## Phonon content of the coupled modes of a gate stack

Where a polar oxide meets a conducting semiconductor, a displacement of the ions and a displacement of the electrons each put charge on the interface. The field of either charge acts on both kinds of particle, so the normal modes mix a surface optical phonon with an interface plasmon. We derive the frequencies of these modes, the fraction of each that is phonon, and the potential that each presents to an electron.

### Premises

We use SI units, with $\varepsilon_0$ the vacuum permittivity, $e>0$ the elementary charge and $\kappa$ a relative permittivity.

1. The oxide fills the half-space $z>0$ and the semiconductor the half-space $z<0$. The interface has area $A$, with periodic boundary conditions in its plane.
2. Fields are electrostatic, $\mathbf E=-\nabla\varphi$. Both media respond linearly, locally, isotropically and without damping.
3. The oxide has one polar vibration, of transverse frequency $\omega_{TO}$. Its static permittivity $\kappa_0$ exceeds its high-frequency permittivity $\kappa_\infty$.
4. The semiconductor has a constant background permittivity $\kappa_s$ and contains free electrons of mass $m$ and uniform density $n$, neutralised by fixed donors.

Let $\mathbf w$ be the relative displacement of the ions multiplied by the square root of their reduced-mass density, so that their kinetic energy density is $\tfrac12\dot{\mathbf w}^2$. Write their polarisation as $b\mathbf w$, with $b>0$. The interaction energy density $-b\mathbf w\cdot\mathbf E$ then gives a force $b\mathbf E$, and in the oxide

$$\ddot{\mathbf w}=-\omega_{TO}^2\mathbf w+b\mathbf E,\qquad \mathbf D=\varepsilon_0\kappa_\infty\mathbf E+b\mathbf w. \tag{1}$$

In a static field $\mathbf w=b\mathbf E/\omega_{TO}^2$, and the requirement $\mathbf D=\varepsilon_0\kappa_0\mathbf E$ fixes $b^2=\varepsilon_0(\kappa_0-\kappa_\infty)\omega_{TO}^2$.

An electron displaced by $\boldsymbol\xi$ obeys $m\ddot{\boldsymbol\xi}=-e\mathbf E$, and the electronic polarisation is $-ne\boldsymbol\xi$. With $\mathbf y=-\sqrt{nm}\,\boldsymbol\xi$ the kinetic energy density is $\tfrac12\dot{\mathbf y}^2$, and in the semiconductor

$$\ddot{\mathbf y}=a\mathbf E,\qquad \mathbf D=\varepsilon_0\kappa_s\mathbf E+a\mathbf y,\qquad a=e\sqrt{n/m}. \tag{2}$$

### Reduction to two oscillators

We define an interface mode as a motion that leaves the interior of both media free of charge. Its potential satisfies Laplace's equation on each side, is continuous at $z=0$ and decays away from the interface. For a wave number $Q>0$ along $x$ it is therefore proportional to

$$\chi=\sqrt{\frac{2}{AQ}}\;e^{-Q|z|}\cos Qx,$$

or to the same function with a sine, which gives an identical, independent problem. The associated field pattern is

$$\mathbf f=-\nabla\chi=\sqrt{\frac{2Q}{A}}\;e^{-Q|z|}\,\bigl(\sin Qx,\;0,\;\operatorname{sgn}z\,\cos Qx\bigr).$$

Since $|\mathbf f|^2=(2Q/A)e^{-2Q|z|}$, its square integrates to 1 over either half-space. Put

$$\varphi=\Phi(t)\chi,\qquad \mathbf w=u(t)\,\mathbf f\quad(z>0),\qquad \mathbf y=v(t)\,\mathbf f\quad(z<0).$$

Then $\mathbf E=\Phi\mathbf f$, and $\nabla\cdot\mathbf D=0$ holds inside each medium because $\nabla\cdot\mathbf f=0$ there. Both moving charges are included in $\mathbf D$, so $D_z$ is continuous at the interface. As $f_z$ changes sign there, continuity requires

$$\varepsilon_0\kappa_\infty\Phi+bu=-(\varepsilon_0\kappa_s\Phi+av).$$

Define $\bar\kappa=\kappa_\infty+\kappa_s$ and two positive frequencies $g$ and $\omega_p$ by

$$g^2=\frac{b^2}{\varepsilon_0\bar\kappa}=\frac{\kappa_0-\kappa_\infty}{\bar\kappa}\,\omega_{TO}^2,\qquad \omega_p^2=\frac{a^2}{\varepsilon_0\bar\kappa}=\frac{ne^2}{\varepsilon_0\bar\kappa m}. \tag{3}$$

The boundary condition becomes

$$\Phi=-\frac{gu+\omega_pv}{\sqrt{\varepsilon_0\bar\kappa}}. \tag{4}$$

Every term in the equations of motion (1) and (2) is proportional to $\mathbf f$, so they reduce to $\ddot u=-\omega_{TO}^2u+b\Phi$ and $\ddot v=a\Phi$. Inserting (4) gives

$$\begin{pmatrix}\ddot u\\ \ddot v\end{pmatrix}=-K\begin{pmatrix}u\\ v\end{pmatrix},\qquad K=\begin{pmatrix}\omega_{SO}^2&g\omega_p\\ g\omega_p&\omega_p^2\end{pmatrix}, \tag{5}$$

where

$$\omega_{SO}^2=\omega_{TO}^2+g^2=\omega_{TO}^2\,\frac{\kappa_0+\kappa_s}{\kappa_\infty+\kappa_s}. \tag{6}$$

With the electrons held fixed the ions oscillate at $\omega_{SO}$, the surface optical phonon frequency. With the ions held fixed the electrons oscillate at $\omega_p$. Thus $\omega_p$ denotes the *interface* plasma frequency, which contains $\kappa_\infty+\kappa_s$ in place of the $\kappa_s$ of the bulk plasma frequency. The matrix $K$ does not depend on $Q$.

By the normalisation of $\mathbf f$, the kinetic, elastic and field energies add up to

$$H=\tfrac12(\dot u^2+\dot v^2)+\tfrac12\omega_{TO}^2u^2+\tfrac12\varepsilon_0\bar\kappa\,\Phi^2. \tag{7}$$

By (4) the last term equals $\tfrac12(gu+\omega_pv)^2$. The potential energy is therefore one half of the quadratic form of $K$, and $u$ and $v$ are coordinates of unit mass.

### Frequencies

A solution of frequency $\omega$ requires that $\lambda=\omega^2$ be a zero of

$$p(\lambda)=(\lambda-\omega_{SO}^2)(\lambda-\omega_p^2)-g^2\omega_p^2=\lambda^2-(\omega_{SO}^2+\omega_p^2)\lambda+\omega_p^2\omega_{TO}^2. \tag{8}$$

The two zeros are

$$\omega_\pm^2=\tfrac12\left(\omega_{SO}^2+\omega_p^2\pm\Delta\right),\qquad \Delta=\omega_+^2-\omega_-^2=\sqrt{(\omega_p^2-\omega_{SO}^2)^2+4g^2\omega_p^2}. \tag{9}$$

The parabola $p$ is positive at $\lambda=0$. It takes the negative value $-g^2\omega_{TO}^2$ at $\lambda=\omega_{TO}^2$, and the negative value $-g^2\omega_p^2$ at both $\omega_{SO}^2$ and $\omega_p^2$. These three points consequently lie between the zeros:

$$0<\omega_-<\omega_{TO}<\omega_{SO}<\omega_+,\qquad \omega_-<\omega_p<\omega_+. \tag{10}$$

Evaluating the factored form $p(\lambda)=(\lambda-\omega_+^2)(\lambda-\omega_-^2)$ at $\lambda=\omega_p^2$ gives the identity

$$g^2\omega_p^2=(\omega_+^2-\omega_p^2)(\omega_p^2-\omega_-^2). \tag{11}$$

### Normal coordinates and phonon fractions

Because $K$ is real and symmetric, it has orthonormal eigenvectors $(c_\pm,s_\pm)$. The normal coordinates $q_\pm=c_\pm u+s_\pm v$ turn (7) into

$$H=\tfrac12\sum_\pm\left(\dot q_\pm^2+\omega_\pm^2q_\pm^2\right).$$

When a single mode is excited, $u=c_\pm q_\pm$ and $v=s_\pm q_\pm$. The ions then carry the kinetic energy $\tfrac12c_\pm^2\dot q_\pm^2$ out of a total of $\tfrac12\dot q_\pm^2$. We define the **phonon fraction** of the mode as this share, $F_\pm=c_\pm^2$. The plasmon fraction is the remainder, $s_\pm^2=1-F_\pm$.

The second row of the eigenvalue equation reads

$$g\omega_p\,c_\pm=(\omega_\pm^2-\omega_p^2)\,s_\pm. \tag{12}$$

Squaring it and using $s_\pm^2=1-F_\pm$ gives

$$F_\pm=\frac{(\omega_\pm^2-\omega_p^2)^2}{(\omega_\pm^2-\omega_p^2)^2+g^2\omega_p^2}.$$

By (11), the denominator is $(\omega_+^2-\omega_p^2)\Delta$ for the upper mode and $(\omega_p^2-\omega_-^2)\Delta$ for the lower. One factor cancels against the numerator in each case, and under premises 1–4

$$\boxed{F_+=\frac{\omega_+^2-\omega_p^2}{\omega_+^2-\omega_-^2},\qquad F_-=\frac{\omega_p^2-\omega_-^2}{\omega_+^2-\omega_-^2}.} \tag{13}$$

Both fractions are positive by (10), and their numerators add up to the common denominator, so

$$F_++F_-=1.$$

The phonon is thus shared between the two modes, and the phonon fraction of one equals the plasmon fraction of the other. By (10) and (12), $c_+$ and $s_+$ have the same sign, while $c_-$ and $s_-$ have opposite signs. Choosing $c_\pm>0$,

$$q_+=\sqrt{F_+}\,u+\sqrt{F_-}\,v,\qquad q_-=\sqrt{F_-}\,u-\sqrt{F_+}\,v.$$

The ionic and electronic contributions to the potential (4) add in the upper mode and oppose each other in the lower.

### Dependence on the electron density

Substituting (9) into (13), and then differentiating with respect to $\omega_p^2$, gives

$$F_\pm=\frac12\left(1\pm\frac{\omega_{SO}^2-\omega_p^2}{\Delta}\right),\qquad \frac{dF_+}{d(\omega_p^2)}=-\frac{g^2(\omega_{SO}^2+\omega_p^2)}{\Delta^3}<0. \tag{14}$$

Since $\omega_p^2\propto n$, the phonon content passes monotonically from the upper mode to the lower as the density rises, starting from $F_+=1$ in the limit $n\to0$.

**Resonance.** The condition $\omega_p=\omega_{SO}$ is met at the density $n_r=\varepsilon_0\bar\kappa m\omega_{SO}^2/e^2$. There (9) gives $\Delta=2g\omega_{SO}$, and (14) and (6) give

$$F_+=F_-=\tfrac12,\qquad \omega_+^2-\omega_-^2=2\omega_{SO}\sqrt{\omega_{SO}^2-\omega_{TO}^2}. \tag{15}$$

**High density.** For $\omega_p\gg\omega_{SO}$, which by (6) also implies $\omega_p\gg g$, we expand the square root in (9) in powers of $\omega_p^{-2}$:

$$\Delta=\omega_p^2+2g^2-\omega_{SO}^2+\frac{2g^2\omega_{TO}^2}{\omega_p^2}+O(\omega_p^{-4}).$$

Up to terms of order $\omega_p^{-4}$, the squared frequencies are then

$$\omega_+^2\simeq\omega_p^2+g^2+\frac{g^2\omega_{TO}^2}{\omega_p^2},\qquad \omega_-^2\simeq\omega_{TO}^2\left(1-\frac{g^2}{\omega_p^2}\right). \tag{16}$$

Dividing $\omega_+^2-\omega_p^2$ by $\Delta$ yields

$$F_+=1-F_-=\frac{g^2}{\omega_p^2}\left[1+\frac{2\omega_{TO}^2-g^2}{\omega_p^2}+O(\omega_p^{-4})\right]. \tag{17}$$

The lower mode becomes a pure phonon, and its frequency tends to $\omega_{TO}$. In this mode $v/u=-\sqrt{F_+/F_-}\simeq-g/\omega_p$, so the two terms of (4) cancel at leading order. The electrons screen the ionic charge and thereby remove the electrostatic restoring force that raised $\omega_{TO}$ to $\omega_{SO}$.

### Potential carried by each mode

An electron couples to a mode through its potential energy $-e\Phi\chi$. In a single mode the equation $\ddot v=a\Phi$ gives $\Phi=-\omega_\pm^2s_\pm q_\pm/a$. A quantum oscillator of unit mass has the ground-state variance $\langle q_\pm^2\rangle=\hbar/2\omega_\pm$, so that

$$\langle\Phi^2\rangle_\pm=\frac{\hbar\,\omega_\pm^3(1-F_\pm)}{2\varepsilon_0\bar\kappa\,\omega_p^2}.$$

Without free electrons there is one oscillator, of frequency $\omega_{SO}$, and (4) gives $\langle\Phi^2\rangle_0=\hbar g^2/(2\varepsilon_0\bar\kappa\,\omega_{SO})$. At a given $Q$ all these potentials have the same shape $\chi$. The squared matrix element for emitting one quantum from the ground state, taken between the same electron states and divided by that of the bare surface phonon, is therefore

$$R_\pm=\frac{\langle\Phi^2\rangle_\pm}{\langle\Phi^2\rangle_0}=\frac{\omega_\pm^3\,\omega_{SO}\,(1-F_\pm)}{g^2\omega_p^2}. \tag{18}$$

At high density, (16) and (17) give $R_-\simeq\omega_{TO}^3\omega_{SO}/\omega_p^4$ and $R_+\simeq\omega_p\omega_{SO}/g^2$. The squared coupling of the lower mode falls as $n^{-2}$ while its phonon fraction approaches 1.

### Numerical illustration: a model of SiO₂ on heavily doped Si

We represent the SiO₂ by a one-oscillator model oxide with the assumed parameters $\kappa_0$ = 4, $\kappa_\infty$ = 2.5 and $\hbar\omega_{TO}$ = 60 meV. For silicon we take $\kappa_s$ = 11.7 (compiled static value, Ioffe Institute), an assumed effective mass of 0.3 free-electron masses, and an electron density of 3.0 × 10²⁰ cm⁻³. The results below belong to this model.

Equations (3) and (6) give $\hbar g$ = 19.5 meV, $\hbar\omega_{SO}$ = 63.1 meV and $\hbar\omega_p$ = 311.6 meV. The ratio $\omega_p/\omega_{SO}$ is 4.94, and the density is 24.4 times the resonance density $n_r$ = 1.23 × 10¹⁹ cm⁻³. Equations (9), (13) and (18) then give:

| Mode | $\hbar\omega_\pm$ (meV) | Phonon fraction $F_\pm$ | Relative squared coupling $R_\pm$ |
|---|---|---|---|
| Upper | 312.2 | 0.00420 | 51.8 |
| Lower | 59.88 | 0.99580 | 0.00154 |

The leading term of (17) gives 0.00392 for $F_+$, and the first two terms give 0.00419, within one percent of the tabulated value. The upper mode is an interface plasmon with a phonon admixture of 0.42 percent. The lower mode is 99.6 percent phonon and lies 0.12 meV below $\hbar\omega_{TO}$, and its squared coupling to an electron is smaller than that of the bare surface phonon by a factor of 648.

Over what range of density does the phonon pass from one mode to the other? The plot shows the fractions (13) against $n$, with the permittivities, $\omega_{TO}$ and $m$ held at the values above. The curves cross at $F_\pm=\tfrac12$ at $n_r$ = 1.23 × 10¹⁹ cm⁻³, and the transfer is nearly complete within a decade on either side: at lower densities the phonon belongs almost wholly to the upper mode, and at higher ones, such as the 3.0 × 10²⁰ cm⁻³ of the table, to the lower mode.

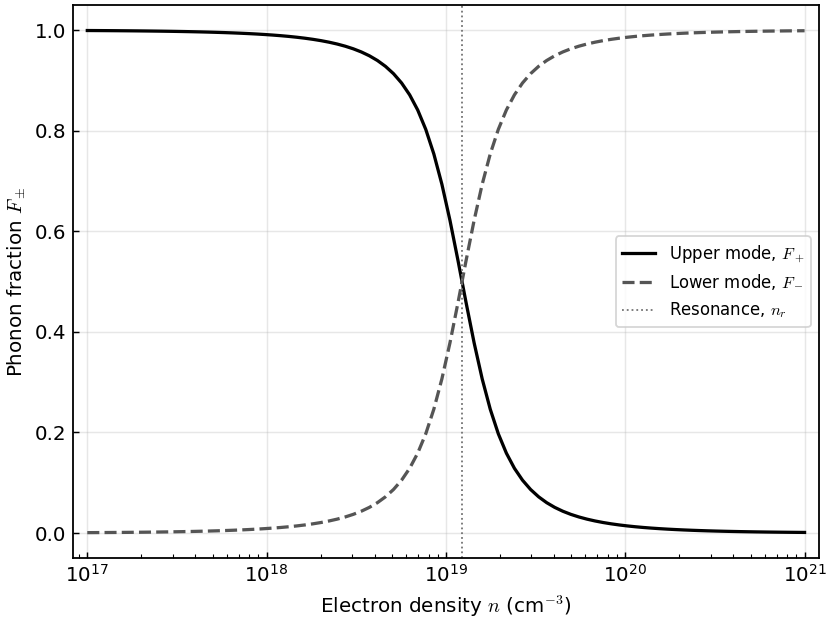

